\section*{One drive, four temperatures}

A saturated electron resonance can polarise nuclei far beyond their thermal value. This guide derives the limit of that enhancement and finds the scales at which it changes form. The system is a model of $^{29}$Si nuclei in metallic phosphorus-doped silicon at 4 K and 0.35 T. Try each question marked \textbf{Predict} before reading on.

\paragraph{Conventions.} The field $B$ points along $+z$, and spins are measured in units of $\hbar$. A spin with gyromagnetic ratio $\gamma$ has the signed precession frequency $\omega=-\gamma B$, so that
\begin{equation}
H_Z=\hbar\omega_e S_z+\hbar\omega_n I_z ,\qquad P=2\langle I_z\rangle .
\end{equation}
Both spins are $1/2$. The gain is $G=P/P_0$, where $P_0=-\tanh(\hbar\omega_n/2kT)$ is the thermal nuclear polarisation.

\paragraph{Premises.} Electrons couple to the nuclei through the contact term $A\,\mathbf I\cdot\mathbf S$, treated by the golden rule. Its static shifts of both resonances are left out. The kinetic energies $\varepsilon$ of each electron spin species follow a Fermi function at the lattice temperature $T$, also under microwaves. The density of states and the contact matrix element are constant over the energies that contribute, and the band edge lies far below them.

\section*{Step 1: what a flip-flop costs}

The transverse part of the contact term is $\tfrac{A}{2}(I_+S_-+I_-S_+)$. It conserves $S_z+I_z$, so a nucleus can turn up when an electron turns down.

\textbf{Predict:} how much kinetic energy does the electron gain in that event?

The spin energy changes from $\hbar(\omega_e-\omega_n)/2$ to $-\hbar(\omega_e-\omega_n)/2$. Energy conservation gives the electron the kinetic energy $\Delta=\hbar(\omega_e-\omega_n)$.

Let $\mu_\pm$ be the chemical potentials of the two species, measured on the kinetic energy scale, and let $f(x)=1/(e^x+1)$. The rates for a nucleus to turn up and down are
\begin{align}
W_\uparrow&=K\int f\!\left(\tfrac{\varepsilon-\mu_+}{kT}\right)\left[1-f\!\left(\tfrac{\varepsilon+\Delta-\mu_-}{kT}\right)\right]d\varepsilon,\\
W_\downarrow&=K\int f\!\left(\tfrac{\varepsilon+\Delta-\mu_-}{kT}\right)\left[1-f\!\left(\tfrac{\varepsilon-\mu_+}{kT}\right)\right]d\varepsilon .
\end{align}
The constant $K$ has the dimension of a rate per energy. With $u=\Delta+\mu_+-\mu_-$ the integrals are
\begin{equation}
W_\uparrow=\frac{Ku}{1-e^{-u/kT}},\qquad W_\downarrow=\frac{Ku}{e^{u/kT}-1},\qquad \frac{W_\uparrow}{W_\downarrow}=e^{u/kT}.
\label{rates}
\end{equation}

\section*{Step 2: what saturation changes}

In equilibrium both species share one total chemical potential, which means $\mu_+-\mu_-=-\hbar\omega_e$. Microwaves reduce this difference. Define the saturation $s$ by
\begin{equation}
\mu_+-\mu_-=-(1-s)\hbar\omega_e ,\qquad u=\hbar(s\omega_e-\omega_n).
\end{equation}
For a constant density of states the spin imbalance $n_+-n_-$ is proportional to $\mu_+-\mu_-$. Hence $s$ is also the fraction of the equilibrium imbalance that the microwaves remove.

\textbf{Predict:} with $s=1$ the electrons have no net polarisation. Does the nuclear polarisation vanish too?

It does not. If flip-flops alone relax the nucleus, its steady populations obey $p_+/p_-=W_\uparrow/W_\downarrow$. At $s=1$ this gives
\begin{equation}
P=\tanh\frac{\hbar(\omega_e-\omega_n)}{2kT},\qquad
|P|=\tanh\frac{\hbar|\omega_e-\omega_n|}{2kT}.
\label{ideal}
\end{equation}
The kinetic energies still form a bath at temperature $T$, and each flip-flop exchanges $\hbar(\omega_e-\omega_n)$ with it. At $s=0$ the same ratio gives $P=P_0$, as equilibrium requires.

\section*{Step 3: add leakage}

Let a second channel relax the nucleus towards $P_0$ at the rate $\Gamma_l$. With $p_\pm=(1\pm P)/2$ the rate equation is
\begin{equation}
\frac{dP}{dt}=(W_\uparrow-W_\downarrow)-(W_\uparrow+W_\downarrow)P-\Gamma_l(P-P_0).
\end{equation}
From \eqref{rates}, $W_\uparrow-W_\downarrow=Ku$ and $W_\uparrow+W_\downarrow=Ku\coth(u/2kT)$.

\paragraph{Dimensional analysis.} The dimensional inputs are $\hbar\omega_e$, $\hbar\omega_n$, $kT$, $K$ and $\Gamma_l$. They contain two independent dimensions, energy and time, and so form three dimensionless groups; $s$ is a fourth.

\textbf{Predict:} which combination of $\Gamma_l$ and $K$ can be compared with $T$?

The ratio $\Gamma_l/K$ is an energy. All scales can therefore be written as temperatures:
\begin{equation}
T_e=\frac{\hbar\omega_e}{2k},\quad T_n=\frac{\hbar\omega_n}{2k},\quad T_l=\frac{\Gamma_l}{2kK},\quad T_d=sT_e-T_n .
\end{equation}
The drive temperature $T_d$ equals $u/2k$. Setting $dP/dt=0$ yields
\begin{equation}
\boxed{P=\frac{T_d-T_l\tanh(T_n/T)}{T_d\coth(T_d/T)+T_l}}
\label{master}
\end{equation}
and the approach to this state has the rate $2kK\,[T_d\coth(T_d/T)+T_l]$.

\section*{Step 4: put in the setting}

The model takes an assumed electron $g$ factor of 2, so $\gamma_e=-g\mu_B/\hbar$, and an assumed nuclear value $\gamma_n/2\pi=$ −8.5 MHz/T. Both frequencies $\omega_e$ and $\omega_n$ are then positive. The temperatures are
\begin{itemize}
\item $T_e=$ 0.235 K,
\item $T_n=$ 7.14 × 10⁻⁵ K,
\item $T_d=$ 0.2350 K at full saturation.
\end{itemize}
Without leakage, \eqref{ideal} gives $P=$ 0.0587, against a thermal value $P_0=$ −1.78 × 10⁻⁵. The gain is $G=$ −3288. Its negative sign means that the pumped polarisation is opposite to the thermal one.

For leakage the model takes an assumed $T_l=$ 2 K, independent of temperature and field. At full saturation the polarisation falls to 0.0391 and the gain to −2193.

\section*{Step 5: vary the temperature without leakage}

Take $s=1$, $T_l=0$ and $0<T_n\ll T_d$.

\textbf{Predict:} how many regimes does $G=-\tanh(T_d/T)/\tanh(T_n/T)$ have?

There are three, because each hyperbolic tangent saturates at its own temperature.

\paragraph{Hot, $T\gg T_d$.} With $\tanh x=x-x^3/3+\dots$,
\begin{equation}
G=\left(1-\frac{\gamma_e}{\gamma_n}\right)\left[1-\frac{T_d^2-T_n^2}{3T^2}+\dots\right].
\label{hot}
\end{equation}
For $|\gamma_e|\gg|\gamma_n|$ the size of the gain is close to $|\gamma_e/\gamma_n|$. In the setting the prefactor is −3292, and the correction in the bracket has the relative size 0.00115.

\paragraph{Intermediate, $T_n\ll T\ll T_d$.} The pumped nuclei are almost fully polarised while the thermal ones still follow $P_0\simeq-T_n/T$:
\begin{equation}
G\simeq-\frac{T}{T_n}\left[1+\frac{T_n^2}{3T^2}-2e^{-2T_d/T}\right].
\end{equation}
Cooling now lowers the gain in proportion to $T$, since the reference polarisation grows and the pumped one has no room left.

\paragraph{Cold, $T\ll T_n$.} Both polarisations approach unit size:
\begin{equation}
G\simeq-\left[1+2e^{-2T_n/T}-2e^{-2T_d/T}\right].
\end{equation}

The leading forms of $|G|$ are $T_d/T_n$, $T/T_n$ and $1$. Neighbouring forms meet at $T=T_d$ and at $T=T_n$. For the model these crossovers lie at 0.235 K and 7.14 × 10⁻⁵ K.

\section*{Step 6: vary the leakage}

Equation \eqref{master} is a weighted mean,
\begin{equation}
P=F\tanh\frac{T_d}{T}+(1-F)P_0,\qquad F=\frac{T_d\coth(T_d/T)}{T_d\coth(T_d/T)+T_l}.
\end{equation}
For small $T_l$ the leading loss is linear:
\begin{equation}
P\simeq\tanh\frac{T_d}{T}-\frac{T_l}{T_d}\tanh\frac{T_d}{T}\left[\tanh\frac{T_d}{T}+\tanh\frac{T_n}{T}\right].
\end{equation}
For large $T_l$ the polarisation returns to its thermal value as $1/T_l$:
\begin{equation}
P\simeq P_0+\frac{T_d}{T_l}\left[1+\coth\frac{T_d}{T}\tanh\frac{T_n}{T}\right].
\end{equation}
Half the displacement from $P_0$ is lost at $T_l=T_d\coth(T_d/T)$. In the setting this crossover is 4.005 K.

In the hot regime, $T\gg|T_d|$ and $T\gg|T_n|$, the contact weight becomes $F\simeq T/(T+T_l)$ and
\begin{equation}
G\simeq1-sF\frac{\gamma_e}{\gamma_n}.
\label{leakgain}
\end{equation}
Leakage and incomplete saturation thus reduce the enhancement as a product. For the assumed leakage at $s=1$, \eqref{leakgain} gives $G=$ −2194.

\section*{Step 7: cool a leaking sample}

\textbf{Predict:} if $T_l$ stays fixed, does cooling below $T_d$ bring $P$ close to one?

The contact rate decides. Its sum $W_\uparrow+W_\downarrow=2kK\,T_d\coth(T_d/T)$ falls in proportion to $T$ while the system is hot, then levels off at $2kK\,T_d$. The leakage rate does not fall with it. In the window $T_n\ll T\ll T_d$, with $T_lT_n\ll T_dT$ as well,
\begin{equation}
P\simeq\frac{T_d}{T_d+T_l}.
\label{cap}
\end{equation}
The hot form for $T\gg T_l$ is $P\simeq T_d/T$. It meets \eqref{cap} at
\begin{equation}
T_\times=T_d+T_l .
\end{equation}
Leakage raises the crossover temperature and lowers the plateau. For the model, $T_\times=$ 2.24 K and the plateau is 0.105.

The table uses $s=1$ and the field of the setting. Its last column includes the assumed leakage.

\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $T_d/T$ & $P$, $T_l=0$ & $G$, $T_l=0$ & $P$, leaking\\ \hline
4 & 0.0588 & 0.0587 & −3288 & 0.0391\\
1 & 0.235 & 0.231 & −3233 & 0.0778\\
0.1 & 2.35 & 0.982 & −1376 & 0.104
\end{tabular}
\end{center}

Cooling also slows the approach to the steady state. Between the first and last rows the rate with leakage drops by a factor 2.68.

\textbf{Predict:} what happens below the window, where the leakage channel itself polarises the nuclei?

With $T_n>0$ that channel pulls towards $P_0\to-1$, against the drive. The numerator of \eqref{master} vanishes at
\begin{equation}
T_z=\frac{T_n}{\operatorname{artanh}(T_d/T_l)}\qquad(T_l>T_d>0),
\end{equation}
and below $T_z$ the polarisation is negative. Its limit is
\begin{equation}
P(T\to0)=\frac{T_d-T_l}{T_d+T_l}.
\end{equation}
The model's sign change lies at 6.05 × 10⁻⁴ K, and its limiting polarisation is −0.790.

Without leakage, cooling takes the pumped polarisation close to one and keeps it there, whereas with $T_l=$ 2 K it levels off near 0.105 and turns negative below $T_z$. Both steady states are plotted against the lattice temperature at $s=1$ and 0.35 T, together with the thermal polarisation $P_0$, towards which leakage pulls the nuclei. The vertical lines mark the sign change $T_z$ and the crossover $T_\times$ of the leaking model.

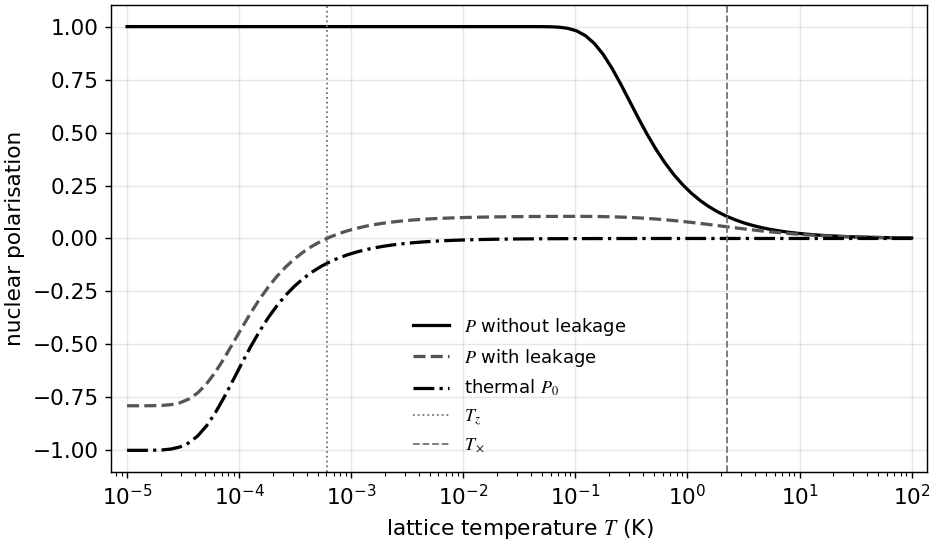

\section*{Step 8: vary the field}

The temperatures $T_e$, $T_n$ and $T_d$ are proportional to $B$, whereas the model's $T_l$ is fixed. In the hot regime
\begin{equation}
P\simeq\frac{T_d-T_lT_n/T}{T+T_l},
\end{equation}
so $P$ grows linearly with $B$, while $G$ in \eqref{leakgain} does not depend on it.

For $T_d\gg T$ the approach to full polarisation depends on leakage. Without it,
\begin{equation}
1-P\simeq2e^{-2T_d/T}.
\end{equation}
With it, as long as $T_d\gg T_l$, $T_n\ll T$ and the leakage term dominates the exponential one,
\begin{equation}
1-P\simeq\frac{T_l}{T_d}\left(1+\frac{T_n}{T}\right).
\end{equation}
An exponential approach has become one in inverse powers of the field.

Drop the term $T_lT_n/T$, which requires $T_lT_n\ll T_dT$. The linear form then reaches one at $T_d=T+T_l$. At 4 K this crossover field is 5.96 T without leakage and 8.94 T with the assumed leakage.

\section*{Step 9: vary the microwave drive}

Let microwaves flip electrons at the rate $w$ in either direction, and let the electron imbalance $m=n_+-n_-$ relax to $m_0$ with time $\tau_e$. Then
\begin{equation}
\frac{dm}{dt}=-\frac{m-m_0}{\tau_e}-2wm ,\qquad s=1-\frac{m}{m_0}=\frac{q}{1+q},\qquad q=2w\tau_e .
\end{equation}
Here the nuclear contribution to electron relaxation is left out. For weak drive $s=q-q^2+\dots$; for strong drive $s=1-1/q+\dots$. The leading forms $q$ and $1$ meet at $q=1$, where $s=1/2$.

\textbf{Predict:} with $T_n>0$, must the drive exceed a threshold before it reverses the nuclei?

It must, because $P$ starts at the negative value $P_0$. The numerator of \eqref{master} vanishes at
\begin{equation}
s_0=\frac{T_n+T_l\tanh(T_n/T)}{T_e}.
\end{equation}
For the leaking model $s_0=$ 4.55 × 10⁻⁴. An assumed drive $q=$ 4 gives $s=$ 0.800, $P=$ 0.0313 and $G=$ −1755.

\section*{Step 10: vary the ratio of moments}

Let $\kappa=\gamma_n/\gamma_e$. In the hot, saturated, leak-free regime
\begin{equation}
G=1-\frac1\kappa .
\end{equation}
For $|\kappa|\ll1$ the gain is $-1/\kappa$, and the added $1$ is a correction of relative size $|\kappa|$. For $|\kappa|\gg1$ the gain tends to $1$, with correction $-1/\kappa$. The two terms have equal size at $|\kappa|=1$. At $\kappa=1$ they cancel: the two frequencies are equal, a flip-flop exchanges no kinetic energy, and the nuclei are unpolarised.

\textbf{Predict:} reverse the sign of the assumed $\gamma_n$ and keep its size. What changes?

The pumped polarisation stays positive, since $T_d$ becomes $T_e+|T_n|$. The thermal polarisation turns positive as well, so the hot gain changes from −3292.2 to 3294.2. The sizes differ by 2, because the thermal drive now adds to the electronic one instead of opposing it.

\section*{Check yourself}

\begin{enumerate}
\item \emph{Why does the leak-free limit not require a constant density of states?} At each energy the forward and backward Fermi factors have the ratio $e^{u/kT}$. Any positive weight common to both directions leaves the ratio of the integrals unchanged.
\item \emph{At fixed $T_l>0$ and full saturation, does heating restore the ideal gain?} Yes, within the model: $F\simeq T/(T+T_l)$ tends to one, so $G$ tends to $1-\gamma_e/\gamma_n$. The polarisation itself falls as $T_d/T$.
\item \emph{Which comparison sets the cold plateau?} That of $T_l$ with $T_d$, or equivalently of $\Gamma_l$ with $K\hbar(s\omega_e-\omega_n)$. The lattice temperature has dropped out.
\end{enumerate}